# Appendix: Leakage of a constant-adiabaticity TE₀-to-TE₁ multiplexer

## Problem

A model silicon mode multiplexer consists of a narrow access waveguide that runs beside a wider bus waveguide over $0\le z\le L$. Light launched in the TE₀ mode of the access guide (amplitude $a_1$, effective index $n_1$) is to be delivered to the TE₁ mode of the bus (amplitude $a_2$, effective index $n_2$). The two modes are taken to be lossless, co-propagating and orthogonal, with $|a_1|^2+|a_2|^2=1$. Reflection, radiation and coupling to other modes, including the TE₀ mode of the bus, are excluded from the model.

Fields vary as $\exp[i(\omega t-\int\beta_j\,dz)]$, where $\beta_j=2\pi n_j/\lambda$ and $\lambda$ is the vacuum wavelength. With the phase of the mean propagation constant removed, $\mathbf a=(a_1,a_2)^T$ obeys

$$
i\frac{d\mathbf a}{dz}=H\mathbf a,\qquad H=\begin{pmatrix}\delta&\kappa\\ \kappa&-\delta\end{pmatrix}=\delta\,\sigma_z+\kappa\,\sigma_x . \tag{A1}
$$

Here $\delta=(\beta_1-\beta_2)/2$ is the detuning, $\kappa\ge0$ is the real coupling coefficient, and $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices. The mixing angle $\theta$, with $0\le\theta\le\pi$ and $\tan\theta=\kappa/\delta$, is defined by

$$
\delta=g\cos\theta,\qquad \kappa=g\sin\theta,\qquad g=\sqrt{\kappa^2+\delta^2}>0 .
$$

The adiabaticity parameter and the accumulated phase are

$$
\epsilon=\frac{\theta'}{2g},\qquad G=\int_0^L g\,dz ,
$$

where the prime denotes $d/dz$. The coupler is shaped so that $\epsilon$ is a positive constant.

Two dimensions control the device: the offset $u$ of the access-guide width from its phase-matched value, and the gap $s$ between the guides. The model takes $n_1-n_2=\gamma u$ and an exponential fall of the coupling with the gap,

$$
\delta=\frac{\pi\gamma u}{\lambda},\qquad \kappa=\kappa_0\,e^{-(s-s_0)/\Lambda}, \tag{A2}
$$

with $|u|\le u_0$ and $s\ge s_0$. The value $\kappa=0$ is the limit of an infinite gap. The constants $\gamma$, $\kappa_0$ and $\Lambda$ are assumed parameters, so the numerical results belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Vacuum wavelength | $\lambda$ | 1550 nm | given |
| Largest width offset | $u_0$ | 30 nm | given |
| Smallest gap | $s_0$ | 150 nm | given |
| Index difference per unit width offset | $\gamma$ | 2 µm⁻¹ | assumed |
| Coupling at the smallest gap | $\kappa_0$ | 0.05 µm⁻¹ | assumed |
| Decay length of the coupling | $\Lambda$ | 100 nm | assumed |
| Lowest scale factor, part (c) | $\eta_{\min}$ | 0.9 | given |
| Permitted leakage, parts (c) and (d) | $P_*$ | 1 % | given |
| End gap, part (d) | $s_e$ | 500 nm | given |

**(a)** Light enters in one local supermode, that is, one eigenvector of $H$. Find the fraction $P$ of the power that leaves in the other. For a total change of $\theta$ equal to $\pi$, find the values of $G$ at which $P$ vanishes.

**(b)** For a given $\epsilon$, find the shortest coupler that takes $\theta$ from $0$ to $\pi$ within the limits on $u$ and $s$. Give its profile, and its length at the first zero of $P$.

**(c)** A perturbation multiplies both $\kappa$ and $\delta$ by a factor $\eta$ that is independent of $z$. Among the couplers of part (b) that have $P=0$ at $\eta=1$, find the shortest one that keeps $P\le P_*$ for every $\eta\ge\eta_{\min}$.

**(d)** The coupler of part (c) is cut off at both ends where the gap reaches $s_e$, and $\kappa$ is set to zero beyond the cuts. Find the power left in the access guide, and decide whether it stays below $P_*$ for every $\eta\ge\eta_{\min}$.

## Solution

### (a) The leakage and its zeros

The rotation

$$
R(\theta)=\begin{pmatrix}\cos\frac\theta2&-\sin\frac\theta2\\ \sin\frac\theta2&\cos\frac\theta2\end{pmatrix}
$$

satisfies $R^THR=g\sigma_z$. Its columns are therefore the local supermodes, with propagation constants $(\beta_1+\beta_2)/2\pm g$. The first column is the access TE₀ mode at $\theta=0$ and the bus TE₁ mode at $\theta=\pi$. Light that stays in this supermode undergoes the required conversion.

Write $\mathbf a=R\,\mathbf b$, where $\mathbf b=(b_+,b_-)^T$ holds the supermode amplitudes. Differentiation of $R$ gives

$$
R^TR'=\frac{\theta'}{2}\begin{pmatrix}0&-1\\1&0\end{pmatrix}=-\frac{i\theta'}{2}\,\sigma_y ,
$$

and Eq. (A1) becomes

$$
i\frac{d\mathbf b}{dz}=\left(g\,\sigma_z-\frac{\theta'}{2}\,\sigma_y\right)\mathbf b=g\,(\sigma_z-\epsilon\,\sigma_y)\,\mathbf b .
$$

Because $g>0$, the phase $\zeta(z)=\int_0^z g\,d\tilde z$ increases monotonically from $0$ to $G$ and can replace $z$ as the independent variable:

$$
i\frac{d\mathbf b}{d\zeta}=(\sigma_z-\epsilon\,\sigma_y)\,\mathbf b .
$$

For constant $\epsilon$ the matrix on the right is constant, so $\mathbf b(L)=U\mathbf b(0)$ with $U=\exp[-iG(\sigma_z-\epsilon\sigma_y)]$. The Pauli matrices anticommute, which makes $(\sigma_z-\epsilon\sigma_y)^2$ equal to $1+\epsilon^2$ times the unit matrix. The even and odd terms of the exponential series then sum to a cosine and a sine:

$$
U=\begin{pmatrix}\cos\Phi-\dfrac{i}{q}\sin\Phi&\dfrac{\epsilon}{q}\sin\Phi\\[2ex]-\dfrac{\epsilon}{q}\sin\Phi&\cos\Phi+\dfrac{i}{q}\sin\Phi\end{pmatrix},\qquad q=\sqrt{1+\epsilon^2},\qquad \Phi=qG . \tag{A3}
$$

The two off-diagonal elements have the same modulus. Whichever supermode is launched, the leakage to the other is

$$
\boxed{P=\frac{\epsilon^2}{1+\epsilon^2}\,\sin^2\!\left(\sqrt{1+\epsilon^2}\,G\right)} \tag{A4}
$$

This result rests on Eq. (A1), on $g>0$ and on the constancy of $\epsilon$. The derivation places no restriction on the size of $\epsilon$.

Integration of $\theta'=2\epsilon g$ gives the total change of angle, $\Delta\theta=2\epsilon G$. For $\Delta\theta=\pi$ we have $\epsilon=\pi/(2G)$, and Eq. (A4) reads

$$
P=\frac{\pi^2}{4}\,\frac{\sin^2\Phi}{\Phi^2},\qquad \Phi=\sqrt{G^2+\frac{\pi^2}{4}} .
$$

As $G\to0$, $\Phi\to\pi/2$ and $P\to1$, so the light stays in the access guide. As $G$ grows, $P$ vanishes at $\Phi=m\pi$ with $m=1,2,\dots$, that is, at

$$
G_m=\frac{\pi}{2}\sqrt{4m^2-1},\qquad \epsilon_m=\frac{1}{\sqrt{4m^2-1}} . \tag{A5}
$$

The first zero lies at $G_1=\pi\sqrt3/2$ = 2.72, where $\epsilon_1=1/\sqrt3$ = 0.577.

### (b) The shortest profile

By Eq. (A2), the limit on the width offset restricts the detuning to $|\delta|\le\delta_0$, with

$\delta_0=\pi\gamma u_0/\lambda$ = π × (2 µm⁻¹) × (30 nm)/(1550 nm) = 0.122 µm⁻¹.

The limit on the gap restricts the coupling to $0\le\kappa\le\kappa_0$. The allowed points thus fill a rectangle in the $(\delta,\kappa)$ plane, in which $g$ and $\theta$ are polar coordinates. Since $dz=d\theta/(2\epsilon g)$, a path $g(\theta)$ has the length

$$
L=\frac{1}{2\epsilon}\int_0^\pi\frac{d\theta}{g(\theta)} .
$$

At fixed $\epsilon$ this is smallest when $g$ takes its largest allowed value at each angle,

$$
g(\theta)=\min\left(\frac{\delta_0}{|\cos\theta|},\ \frac{\kappa_0}{\sin\theta}\right).
$$

The path follows three sides of the rectangle. Its corners lie at $\theta_c$ and $\pi-\theta_c$, where $\theta_c=\arctan(\kappa_0/\delta_0)$ = 0.390 rad. On each side the equation $\theta'=2\epsilon g$ can be integrated directly.

1. **Approach**, $0\le\theta\le\theta_c$. The offset stays at $u_0$ while the gap closes. With $g=\delta_0/\cos\theta$ we find $\sin\theta=2\epsilon\delta_0z$ and $\kappa=\delta_0\tan\theta$. The section has the length $L_{\rm I}=\sin\theta_c/(2\epsilon\delta_0)$.
2. **Taper**, $\theta_c\le\theta\le\pi-\theta_c$. The gap stays at $s_0$ while the offset goes from $u_0$ to $-u_0$. With $g=\kappa_0/\sin\theta$ we find $\cos\theta=2\epsilon\kappa_0(L/2-z)$ and $\delta=\kappa_0\cot\theta$. The length is $L_{\rm II}=\cos\theta_c/(\epsilon\kappa_0)$.
3. **Separation**, $\pi-\theta_c\le\theta\le\pi$. The offset stays at $-u_0$ while the gap opens. Here $\sin\theta=2\epsilon\delta_0(L-z)$ and $\kappa=\delta_0|\tan\theta|$, and the length is again $L_{\rm I}$.

Inserting $\sin\theta_c=\kappa_0/\sqrt{\kappa_0^2+\delta_0^2}$ and $\cos\theta_c=\delta_0/\sqrt{\kappa_0^2+\delta_0^2}$ gives

$$
L=2L_{\rm I}+L_{\rm II}=\frac{\kappa_0/\delta_0+\delta_0/\kappa_0}{\epsilon\sqrt{\kappa_0^2+\delta_0^2}}=\frac{\ell}{\epsilon},\qquad \ell=\sqrt{\frac{1}{\kappa_0^2}+\frac{1}{\delta_0^2}} . \tag{A6}
$$

With $1/\kappa_0$ = 20 µm and $1/\delta_0$ = 8.22 µm, the length scale is $\ell$ = 21.6 µm. At the first zero the coupler has the length

$L_1=\sqrt3\,\ell$ = **37.5 µm**,

made up of a taper of 32.0 µm and two end sections of 2.71 µm each.

The dimensions follow by inverting Eq. (A2): $u=u_0\delta/\delta_0$ and $s=s_0+\Lambda\ln(\kappa_0/\kappa)$. Because $\epsilon L=\ell$, the profile as a function of $z/L$ is the same for every $\epsilon$. The table gives its first half. In the second half, $u(L-z)=-u(z)$ and $s(L-z)=s(z)$.

| $\theta$ | $z/L$ | $\delta$ (µm⁻¹) | $\kappa$ (µm⁻¹) | $u$ (nm) | $s$ (nm) |
|---|---|---|---|---|---|
| $0$ | 0 | 0.122 | 0 | 30 | $\infty$ |
| $\pi/16$ | 0.0371 | 0.122 | 0.0242 | 30 | 223 |
| $\theta_c$ | 0.0723 | 0.122 | 0.05 | 30 | 150 |
| $\pi/4$ | 0.173 | 0.0500 | 0.05 | 12.3 | 150 |
| $\pi/3$ | 0.269 | 0.0289 | 0.05 | 7.12 | 150 |
| $\pi/2$ | 1/2 | 0 | 0.05 | 0 | 150 |

### (c) Tolerance to a common scale factor

Multiplying $\kappa$ and $\delta$ by $\eta$ leaves $\theta(z)$ unchanged and replaces $g$ by $\eta g$. The adiabaticity parameter becomes $\epsilon/\eta$, which is still constant, and the accumulated phase becomes $\eta G$. Equation (A4) therefore applies. For the design of order $m$ it gives

$$
P_m(\eta)=B_m(\eta)\,\sin^2\!\left(\sqrt{\eta^2+\epsilon_m^2}\;G_m\right),\qquad B_m(\eta)=\frac{\epsilon_m^2}{\eta^2+\epsilon_m^2}=\frac{1}{1+\eta^2(4m^2-1)} . \tag{A7}
$$

At $\eta=1$ the envelope $B_m$ equals $1/(4m^2)$. The argument of the sine equals $m\pi$ there, and its derivative with respect to $\eta$ is $m\pi[1-1/(4m^2)]$. Near the zero, therefore,

$$
P_m(\eta)=\frac{\pi^2}{4}\left(1-\frac{1}{4m^2}\right)^2(\eta-1)^2+O\!\left[(\eta-1)^3\right].
$$

The coefficient rises with $m$, from $(3\pi/8)^2$ at $m=1$ towards $(\pi/2)^2$. A higher order thus makes the leakage more sensitive to a small scale error. The benefit of a longer coupler lies in its lower envelope.

Since $P_m\le B_m$ and $B_m$ falls with increasing $\eta$, the condition $B_m(\eta_{\min})\le P_*$ is sufficient for the whole range $\eta\ge\eta_{\min}$. Solved for $m$, it reads

$$
m\ge\frac12\sqrt{1+\frac{1-P_*}{\eta_{\min}^2P_*}} .
$$

For $P_*$ = 1 % and $\eta_{\min}$ = 0.9 the right-hand side is 5.55, so $m=6$ meets the requirement. The lower orders have to be checked with the full expression (A7). The table lists them, with the lengths $L_m=\ell/\epsilon_m$.

| $m$ | $\epsilon_m$ | $G_m$ | $L_m$ (µm) | $P_m(\eta_{\min})$ (%) | $B_m(\eta_{\min})$ (%) |
|---|---|---|---|---|---|
| 1 | 0.577 | 2.72 | 37.5 | 1.55 | 29.2 |
| 2 | 0.258 | 6.08 | 83.8 | 2.33 | 7.60 |
| 3 | 0.169 | 9.29 | 128 | 2.14 | 3.41 |
| 4 | 0.126 | 12.5 | 172 | 1.71 | 1.92 |
| 5 | 0.101 | 15.6 | 215 | 1.23 | 1.23 |
| 6 | 0.0836 | 18.8 | 259 | 0.781 | 0.856 |

Each of the orders 1 to 5 exceeds $P_*$ at $\eta=\eta_{\min}$. The shortest admissible design is therefore $m=6$, with

$L_6=\ell/\epsilon_6$ = (21.6 µm)/0.0836 = **259 µm**.

Expressing a power fraction in decibels as $10\log_{10}P$, its leakage is at most -20.7 dB for every $\eta\ge\eta_{\min}$.

The choice of order is illustrated by plotting Eq. (A7) against $\eta$ for $m=1$, 3, 5 and 6, together with the envelope $B_6$. All four designs have no leakage at $\eta=1$, and the higher orders rise more steeply from this zero but turn over at a lower level. At $\eta_{\min}$ = 0.9 the orders 1, 3 and 5 lie above $P_*$ = 1 %, whereas $P_6$ is held below this limit by its envelope for every $\eta\ge\eta_{\min}$.

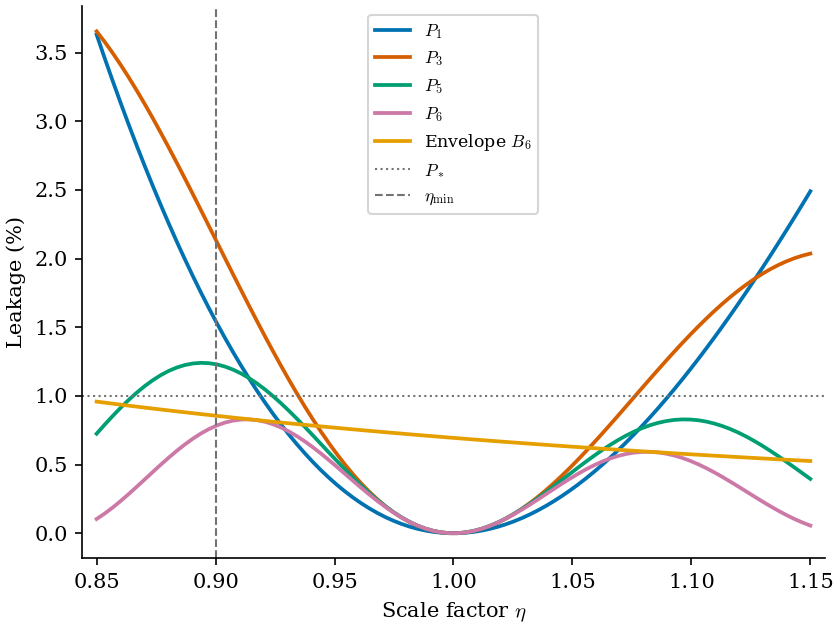

### (d) Finite end gaps

At the cuts the coupling is

$\kappa_e=\kappa_0e^{-(s_e-s_0)/\Lambda}$ = (0.05 µm⁻¹) × exp(−3.50) = 0.00151 µm⁻¹.

Since $\kappa_e<\kappa_0$, the cuts lie in the approach and separation sections, at the angles $\theta_e$ and $\pi-\theta_e$, with $\theta_e=\arctan(\kappa_e/\delta_0)$ = 0.0124 rad. Each cut removes a length $\sin\theta_e/(2\epsilon_6\delta_0)$ = 0.610 µm, which leaves 257 µm. Between the cuts $\epsilon$ is unchanged, so Eq. (A3) holds with

$$
\Phi=\Phi_e=\frac{q\,(\pi-2\theta_e)}{2\epsilon} .
$$

The modes of the separate guides now differ from the supermodes at both ends. The input $\mathbf a=(1,0)^T$ has the supermode amplitudes $(\cos\frac{\theta_e}{2},-\sin\frac{\theta_e}{2})^T$. At the output, $a_1$ is obtained from the first row of $R(\pi-\theta_e)$. Hence

$$
a_1^{\rm out}=\begin{pmatrix}\sin\frac{\theta_e}{2}&-\cos\frac{\theta_e}{2}\end{pmatrix}U\begin{pmatrix}\cos\frac{\theta_e}{2}\\-\sin\frac{\theta_e}{2}\end{pmatrix}=\sin\theta_e\cos\Phi_e+\frac{\epsilon}{q}\cos\theta_e\sin\Phi_e , \tag{A8}
$$

where the imaginary parts from the two diagonal elements of $U$ have cancelled. The power fraction left in the access guide is $X=|a_1^{\rm out}|^2$. For $\theta_e=0$ it reduces to the leakage (A4).

For the design of order $m$ at $\eta=1$, we have $\epsilon/q=1/(2m)$ and $\Phi_e=m\pi-2m\theta_e$. The leakage between supermodes and the power left in the access guide are then

$$
P=\frac{\sin^22m\theta_e}{4m^2},\qquad X=\left(\sin\theta_e\cos2m\theta_e-\frac{\cos\theta_e\sin2m\theta_e}{2m}\right)^2 .
$$

The two terms in the bracket cancel at first order in $\theta_e$, and the expansion of the bracket begins with $-(4m^2-1)\theta_e^3/3$. Thus $P$ is of second order in $\theta_e$, while $X$ is of sixth order. For $m=6$ the full expressions give $P$ = 1.53 × 10⁻⁴ (-38.2 dB) and $X$ = **8.28 × 10⁻⁹** (-80.8 dB).

For a general scale factor, $\theta_e$ is unchanged and $\epsilon$ is replaced by $\epsilon_6/\eta$ in Eq. (A8). The Cauchy–Schwarz inequality, applied to the coefficients of $\cos\Phi_e$ and $\sin\Phi_e$, gives

$$
X\le\sin^2\theta_e+B_6(\eta)\cos^2\theta_e .
$$

This bound falls with increasing $\eta$. At $\eta_{\min}$ it equals 0.871 %, which is below $P_*$. Because power is conserved, the model multiplexer of length 257 µm delivers at least 99.1 % of the launched power to the TE₁ mode of the bus for every $\eta\ge\eta_{\min}$.